Dear colleague,

The Zeno formula for your $^{9}\mathrm{Be}^{+}$ ions in the Penning trap, with a $\pi$ pulse of $T=256$~ms and up to $n=64$ measurements, rests on the assumption that a measurement takes no time. I shall locate that assumption in the derivation, replace it by a probe pulse of finite length and strength, and compute the change in the transition probability.

\paragraph{The ideal result.}
Take each ion as an independent two-level system without spontaneous relaxation. It starts in $|1\rangle$, with $\sigma_z=+1$; the other state is $|2\rangle$. In the rotating frame and the rotating-wave approximation, the resonant drive is $H=\hbar\Omega\sigma_x/2$ with $\Omega T=\pi$. The energy spread in $|1\rangle$ is $\Delta H=\hbar\Omega/2$, and the Born rule gives the survival probability
\begin{equation}
\cos^2\frac{\Omega t}{2}=1-\frac{t^2}{t_z^2}+O(t^4),\qquad t_z=\frac{\hbar}{\Delta H}=\frac{2}{\Omega}.
\end{equation}
Projective tests spaced by $\tau=T/n\ll t_z$ each remove a fraction $\tau^2/t_z^2$, so the effective rate is $\Gamma_0=\tau/t_z^2$. Each successful test resets the ion to $|1\rangle$, and the probability of passing all $n$ is $S_n=\cos^{2n}(\pi/2n)$.

When the outcomes are not read, we need the density matrix $\rho=(1-v\sigma_y+z\sigma_z)/2$, whose $\sigma_x$ component stays zero under all the operations below. Driving for a time $t$ multiplies the column $(v,z)^{\mathsf T}$ by $R(\Omega t)$. A non-selective measurement, $\rho\to\Pi_1\rho\Pi_1+\Pi_2\rho\Pi_2$ with $\Pi_j=|j\rangle\langle j|$, multiplies it by $Q_0$:
\begin{equation}
R(\theta)=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix},\qquad
Q_0=\begin{pmatrix}0&0\\0&1\end{pmatrix}.
\end{equation}
One cycle, $Q_0R(\pi/n)$, takes $(0,z)^{\mathsf T}$ to $(0,z\cos(\pi/n))^{\mathsf T}$. The final population of $|2\rangle$, which is $(1-z)/2$, is therefore
\begin{equation}
P_n^{(0)}=\frac12\left[1-\cos^n\frac{\pi}{n}\right].
\label{eq:ideal}
\end{equation}
The complement $1-P_n^{(0)}$ includes ions that left $|1\rangle$ and returned, which $S_n$ excludes. Both $P_n^{(0)}$ and $1-S_n$ approach $\pi^2/(4n)$ at large $n$.

The assumption enters in the product $Q_0R(\pi/n)$. It assigns the whole interval $\tau$ to undisturbed rotation and lets the drive do nothing while the coherence $v$ is erased.

\paragraph{A measurement that takes time.}
Let each cycle consist of a dark interval $\tau-\delta$ followed by a probe pulse of length $\delta$, with the drive on throughout. During the probe, let the non-selective measurement act at random, Poisson-distributed instants with mean rate $\gamma$. Both $\delta$ and $\gamma$ are assumed parameters of this model. Averaging over the instants gives
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]+\gamma\left(\Pi_1\rho\Pi_1+\Pi_2\rho\Pi_2-\rho\right),
\end{equation}
or, in components,
\begin{equation}
\frac{d}{dt}\begin{pmatrix}v\\z\end{pmatrix}=A\begin{pmatrix}v\\z\end{pmatrix},\qquad
A=\begin{pmatrix}-\gamma&\Omega\\-\Omega&0\end{pmatrix}.
\end{equation}
The cycle is now $e^{A\delta}R(\theta)$ with $\theta=\Omega(\tau-\delta)$. The ideal cycle is its limit for $\delta\to0$ with $\gamma\delta\to\infty$.

For $\gamma>2\Omega$ define an acute angle $\phi$ by $\sin\phi=2\Omega/\gamma$, and put $r=\tan(\phi/2)$, so that $\gamma=\Omega(r+1/r)$. Then $A$ has the slow eigenvalue $-\Omega r$, with eigenvector $(r,1)^{\mathsf T}$, and the fast eigenvalue $-\Omega/r$, with eigenvector $(1,r)^{\mathsf T}$. Its spectral decomposition gives
\begin{equation}
e^{A\delta}=e^{-\Omega r\delta}\,Q+e^{-\Omega\delta/r}\,(1-Q),\qquad
Q=\frac{1}{1-r^2}\begin{pmatrix}r\\1\end{pmatrix}\begin{pmatrix}-r&1\end{pmatrix}.
\label{eq:probe}
\end{equation}

I keep the premise that the probe completes the measurement, $\gamma\delta\gg1$, and drop the fast term, whose operator norm is $\eta=e^{-\Omega\delta/r}/\cos\phi$. The full cycle has norm at most one, because $d(v^2+z^2)/dt$ is $-2\gamma v^2$ during the probe and zero in the dark. Expanding the product of $n$ cycles in the dropped term thus bounds the error in the transition probability by
\begin{equation}
B=\frac12\left[(1+\eta)^n-1\right].
\label{eq:bound}
\end{equation}

Since $Q$ has rank one, each probe leaves the state along $(r,1)^{\mathsf T}$. The first cycle, starting from $(0,1)^{\mathsf T}$, gives
\begin{equation}
z_1=e^{-\Omega r\delta}\,\frac{\cos\theta-r\sin\theta}{1-r^2}
=e^{-\Omega r\delta}\,\frac{\cos(\phi/2)\cos(\theta+\phi/2)}{\cos\phi}.
\end{equation}
Each later cycle starts along $(r,1)^{\mathsf T}$ and multiplies $z$ by
\begin{equation}
\Lambda=e^{-\Omega r\delta}\left(\cos\theta-\frac{2r}{1-r^2}\sin\theta\right)
=e^{-\Omega r\delta}\,\frac{\cos(\theta+\phi)}{\cos\phi}.
\end{equation}
To within $B$, the transition probability $(1-z_1\Lambda^{n-1})/2$ is
\begin{equation}
P_n=\frac12\left[1-e^{-n\Omega r\delta}\,
\frac{\cos(\phi/2)\cos(\theta+\phi/2)\cos^{n-1}(\theta+\phi)}{\cos^n\phi}\right].
\label{eq:full}
\end{equation}

\paragraph{The first correction.}
Treat $\delta/\tau$ and $1/(\gamma\tau)$ as small quantities of the same order. Then $\phi\simeq2\Omega/\gamma$, while the exponential, $\cos\phi$ and $\cos(\phi/2)$ in Eq.~\eqref{eq:full} differ from one at second order. The arguments of the remaining $n$ cosines are displaced from $\pi/n$ by amounts that sum to $-n\Omega\delta+(2n-1)\Omega/\gamma$. Hence $P_n\simeq P_n^{(0)}+P_n^{(1)}$, with
\begin{equation}
P_n^{(1)}=-\frac{\Omega}{2}\cos^{n-1}\frac{\pi}{n}\,\sin\frac{\pi}{n}
\left[n\delta-\frac{2n-1}{\gamma}\right].
\label{eq:first}
\end{equation}
This vanishes for $n=1$ and $n=2$. For $n\ge3$ and $\gamma\delta\gg1$ it is negative: to this order, and provided $B\ll|P_n^{(1)}|$, the extended probe inhibits the transition more than an instantaneous one. The angle $\theta+\phi\simeq\Omega(\tau-\delta+2/\gamma)$ in $\Lambda$ shows the reason. The probe takes a time $\delta$ away from the rotation, and its finite response time returns $2/\gamma$ of it.

For large $n$, with $\delta\ll\tau$ still satisfied,
\begin{equation}
P_n^{(1)}\simeq-\frac{\pi^2}{2T}\left(\delta-\frac{2}{\gamma}\right),\qquad
\frac{P_n^{(1)}}{P_n^{(0)}}\simeq-\frac{2}{\tau}\left(\delta-\frac{2}{\gamma}\right).
\label{eq:offset}
\end{equation}
The correction becomes an offset independent of $n$, beneath an ideal signal that falls as $1/n$. The probe length must therefore be compared with the spacing $\tau$ rather than with $T$.

The effective rate can be found without expanding in the duty fraction $f=\delta/\tau$. Two populations exchanging at a rate $\Gamma$ in each direction have $z\propto e^{-2\Gamma t}$, so define $\Gamma=-\ln\Lambda/(2\tau)$. For $\Omega\tau\ll1$ and $\Omega\ll\gamma$, to second order in $\Omega$, we have $-\ln\Lambda=\theta^2/2+\theta\phi+\Omega r\delta$, and so
\begin{equation}
\Gamma\simeq\frac{\tau}{t_z^2}\left[(1-f)^2+\frac{2(2-f)}{\gamma\tau}\right].
\label{eq:rate}
\end{equation}
At $f=1$ the probe is continuous, and this rate reduces to $\Omega^2/(2\gamma)$.

\paragraph{The size in your setting.}
Your pulse has $\Omega=12.3$~s$^{-1}$ and $t_z=163$~ms. I assume $\delta=1$~ms and $\gamma=20$~ms$^{-1}$, so the corrected values below belong to this model probe. With $\gamma\delta=20$, Eq.~\eqref{eq:bound} gives $B=6.6 \times 10^{-8}$ at $n=64$, and less at smaller $n$. Equations~\eqref{eq:ideal}, \eqref{eq:first} and \eqref{eq:full} give the following values.

\begin{center}
\begin{tabular}{rcccc}
\hline
$n$ & $P_n^{(0)}$ & $P_n^{(1)}$ & $P_n$ & $P_n/P_n^{(0)}-1$ (\%)\\
\hline
4 & $0.3750$ & $-0.0056$ & $0.3693$ & $-1.5$\\
8 & $0.2346$ & $-0.0098$ & $0.2248$ & $-4.2$\\
16 & $0.1334$ & $-0.0129$ & $0.1207$ & $-9.5$\\
32 & $0.0716$ & $-0.0149$ & $0.0573$ & $-19.9$\\
64 & $0.0371$ & $-0.0161$ & $0.0228$ & $-38.5$\\
\hline
\end{tabular}
\end{center}

The limiting offset in Eq.~\eqref{eq:offset} is $-0.0173$. At $n=64$ the spacing is $\tau=4.0$~ms and $f=0.25$. There the first correction removes $43$\% of the ideal probability, and the higher orders in Eq.~\eqref{eq:full} restore $11$\% of what it removes. Equation~\eqref{eq:rate} lowers the rate from $0.151$~s$^{-1}$ to $0.0913$~s$^{-1}$.

A stronger probe does not bring back the ideal value. For $\gamma\to\infty$ at fixed $\delta$, Eq.~\eqref{eq:full} becomes $[1-\cos^n(\pi(1-f)/n)]/2$, which is $0.0212$ at $n=64$, still further below it.

The transition probability is plotted against $n$, treated as continuous, for $T=256$~ms, $\delta=1$~ms and $\gamma=20$~ms$^{-1}$, together with the limit $\gamma\to\infty$ at the same $\delta$. As the probes fill more of each cycle, $P_n$ falls below the ideal $P_n^{(0)}$ by a growing factor, and the infinitely strong probe lies lower still. The first-order result follows $P_n$ at small $n$, but overestimates the suppression at $n=64$ and increasingly beyond it.

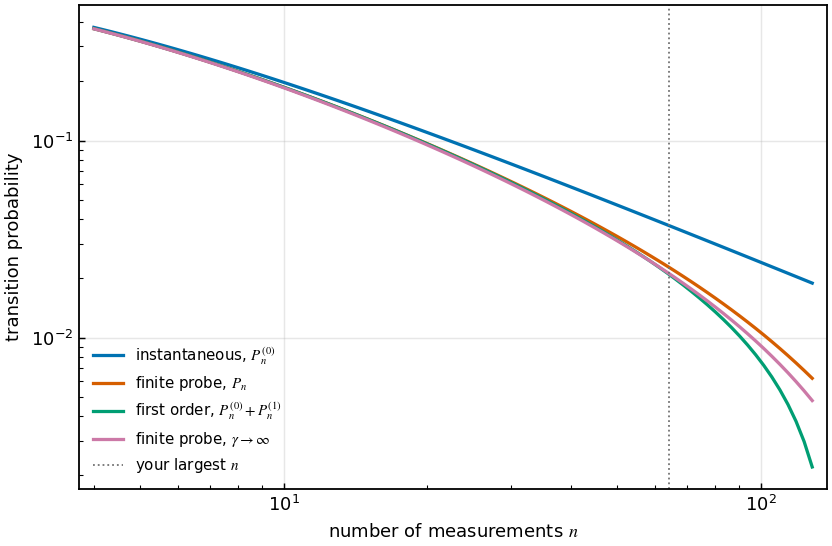

Gating the drive does bring it back. Switch the drive off during each probe and leave it on for the full $\tau$ between probes, so that the sequence lasts $T+n\delta$. The probe matrix is then $\mathrm{diag}(e^{-\gamma\delta},1)$, and Eq.~\eqref{eq:ideal} holds to within the bound \eqref{eq:bound} with $\eta=e^{-\gamma\delta}$. At $n=64$ the model thus predicts a transition probability of $0.0371$ with your drive gated and $0.0228$ with it running through the probes.

With best regards